Inferring surface exchange, the thermodynamic factor and the Haven ratio in a model of La2NiO4+δ

THE PROBLEM

A model crystal of La2NiO4+δ holds δ = 0.10 interstitial oxygen atoms per formula unit at 973 K and a fixed oxygen pressure. Its volume per formula unit is an assumed constant, 0.095 nm³. Five separate runs gave the data below. The values are made for this exercise and rounded as data are.

Tracer exchange: k* = 1.2 × 10⁻⁷ cm/s, uncertainty 10 %
Tracer diffusion: D* = 2.1 × 10⁻⁸ cm²/s, uncertainty 10 %
Chemical exchange after a small pressure step: k_chem = 2.3 × 10⁻⁵ cm/s, uncertainty 8 %
Chemical diffusion after a small pressure step: D_chem = 7.2 × 10⁻⁶ cm²/s, uncertainty 10 %
Area-specific resistance of the surface step: R_s = 27 Ω cm², uncertainty 5 %

Each percentage is the standard deviation of the natural logarithm of the value, rounding included. The five errors are independent; T, δ and the volume are first taken as free of error.

Find four parameters:
R₀, the oxygen atoms exchanged per area and time in each direction at equilibrium;
w, the thermodynamic factor;
D^q, the oxygen diffusivity defined by the ionic conductivity;
H_R = D*/D^q, the Haven ratio.

STEP 1. THE CONCENTRATION

Pause: should c_O count the interstitials or all oxygen?

Here the tracer mixes over all oxygen sites, so every coefficient is referred to total oxygen:

c_O = (4 + δ)/(N_A V_f) = 0.0717 mol/cm³,

where V_f is the volume per formula unit.

STEP 2. ONE RATE, THREE COEFFICIENTS

Premises: the gas is ideal, and one step that transfers a single oxygen atom limits the exchange. Electronic carriers are so mobile that the electrochemical potential of the electrons is uniform in the solid.

Tracer. At chemical equilibrium, atoms enter with the tracer fraction x_g of the gas and leave with the fraction x_s of the surface. The net tracer flux is R₀(x_g − x_s) = (R₀/c_O)(c_O x_g − c_O x_s). Hence

k* = R₀/c_O.

Call this ratio k^q.

Now let the chemical potential of oxygen atoms be higher in the gas than in the solid by Δμ. The rates in and out then have the ratio exp(Δμ/RT). Near equilibrium their difference is the net flux

J = R₀ Δμ/RT.

Pause: two electrons accompany each oxygen atom. Will the resistance contain 2F or 4F²?

Electrical. The charge enters twice. A surface overpotential η, positive for oxygen entering, gives Δμ = 2Fη, and the current density is j = 2FJ. So j = 4F²R₀η/RT, and R_s = η/j gives

R_s = RT/(4F²R₀), or k^q = RT/(4F²R_s c_O).

Chemical. In the solid, μ_O = constant + ½RT ln pO2, where pO2 is the pressure in equilibrium with the local composition. A small concentration difference Δc thus gives Δμ = RT w Δc/c_O, with

w = ½ d ln pO2/d ln c_O.

Insertion into J gives k_chem = w k^q.

Bulk. The ionic conductivity σ_O defines D^q = σ_O RT/(4F²c_O). With a uniform electrochemical potential of the electrons, the flux is −(c_O D^q/RT)∇μ_O = −w D^q ∇c_O. So D_chem = w D^q.

Pause: what is left when k_chem is divided by D_chem?

The factor w cancels:

k_chem/D_chem = k^q/D^q = H_R k*/D*.

STEP 3. DO THE TWO ROUTES TO R₀ AGREE?

Five data face four unknowns, so one check is available. The resistance gives

k_R = RT/(4F²R_s c_O) = 1.12 × 10⁻⁷ cm/s,

to be compared with k* = 1.2 × 10⁻⁷ cm/s. The difference ln(k*/k_R) is 0.067, and its standard deviation is √(u_k*² + u_R²) = 0.11. The routes agree within one standard deviation, so they may be pooled.

Pause: which of the two deserves more weight?

Least squares weights each logarithm by its inverse variance:

ln k^q = a ln k* + (1 − a) ln k_R, with a = u_R²/(u_k*² + u_R²) = 0.20.

The resistance carries the larger weight. The result is k^q = 1.14 × 10⁻⁷ cm/s, and

R₀ = c_O k^q = 8.15 × 10⁻⁹ mol/(cm² s).

The other three data do not shift this value: they bring three new unknowns, which can fit them for any k^q.

STEP 4. THE REMAINING PARAMETERS

w = k_chem/k^q = 202
D^q = D_chem/w = 3.56 × 10⁻⁸ cm²/s
H_R = D*/D^q = 0.590

The factor w also tells how the oxygen excess responds to pressure. At constant volume per formula unit, d ln c_O = dδ/(4 + δ), so

dδ/d log₁₀ pO2 = ln 10 · (4 + δ)/(2w) = 0.0234 per decade.

This is the local slope at the stated δ.

STEP 5. CARRYING THE ERRORS THROUGH

Every relation used is a product or a quotient, hence linear in the logarithms. Independent variances add, weighted by the squares of their coefficients.

For the pooled k^q,

s² = a²u_k*² + (1 − a)²u_R² = u_k*²u_R²/(u_k*² + u_R²),

so s = 4.5 %. With c_O fixed, R₀ has the same uncertainty.

Pause: order w, D^q and H_R by uncertainty before reading on.

Each quotient brings in one more datum:

u²(w) = u²(k_chem) + s², u(w) = 9.2 %
u²(D^q) = u²(D_chem) + u²(k_chem) + s², u(D^q) = 14 %
u²(H_R) = u²(D*) + u²(D_chem) + u²(k_chem) + s², u(H_R) = 17 %

These are again standard deviations of logarithms. The one-standard-deviation range of H_R therefore runs from 0.50 to 0.70. Even two standard deviations upward reach no further than 0.83, so within this model the data speak for a Haven ratio below 1.

Pause: w and D^q are both uncertain. Is their product more uncertain than either?

It is more uncertain than w but less uncertain than D^q. The product is D_chem, with its own 10 %. An error that raises w lowers D^q by the same factor, so the two results must not be treated as independent.

Was the resistance worth measuring? Without it, the four transport coefficients give

H_R = (k_chem/D_chem)/(k*/D*) = 0.559,

with an uncertainty of 19 %. Adding R_s replaces u_k*² by the smaller s² and so narrows the result.

How much would a still more precise resistance improve the four results? The plot shows their uncertainties against that of R_s, with c_O taken as exact and the errors held at 10 % for k*, 10 % for D*, 8 % for k_chem and 10 % for D_chem. As the error of R_s goes to zero, so does that of R₀, but the uncertainty of H_R only falls from 17 % at the marked value to 16 %, the limit set by the other data.

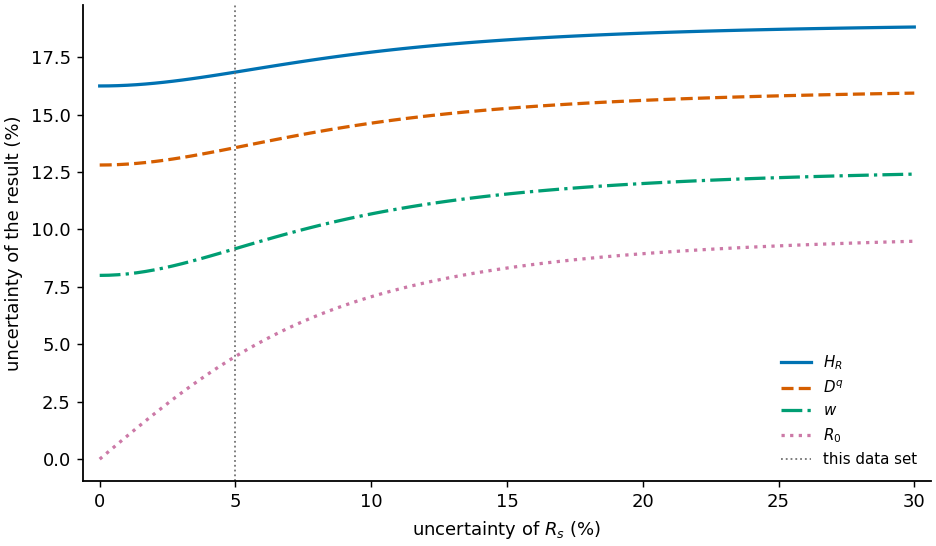

STEP 6. AN ERROR IN c_O

Pause: k* was measured without c_O. Does H_R still depend on it?

Yes, through k_R, which varies as 1/c_O. The pooled k^q then varies as c_O^−(1−a), while w and H_R vary as c_O^(1−a). Since R₀ = c_O k^q, it varies as c_O^a. Suppose the true c_O is larger than the value used by an assumed 5 %. Correcting it raises H_R by 4.0 % and R₀ by 0.98 %. The same c_O enters every evaluation of k_R, so repeating the five runs does not average its error away.

ANSWER

R₀ = 8.2 × 10⁻⁹ mol/(cm² s), uncertainty 4.5 %
w = 200, uncertainty 9.2 %
D^q = 3.6 × 10⁻⁸ cm²/s, uncertainty 14 %
H_R = 0.59, uncertainty 17 %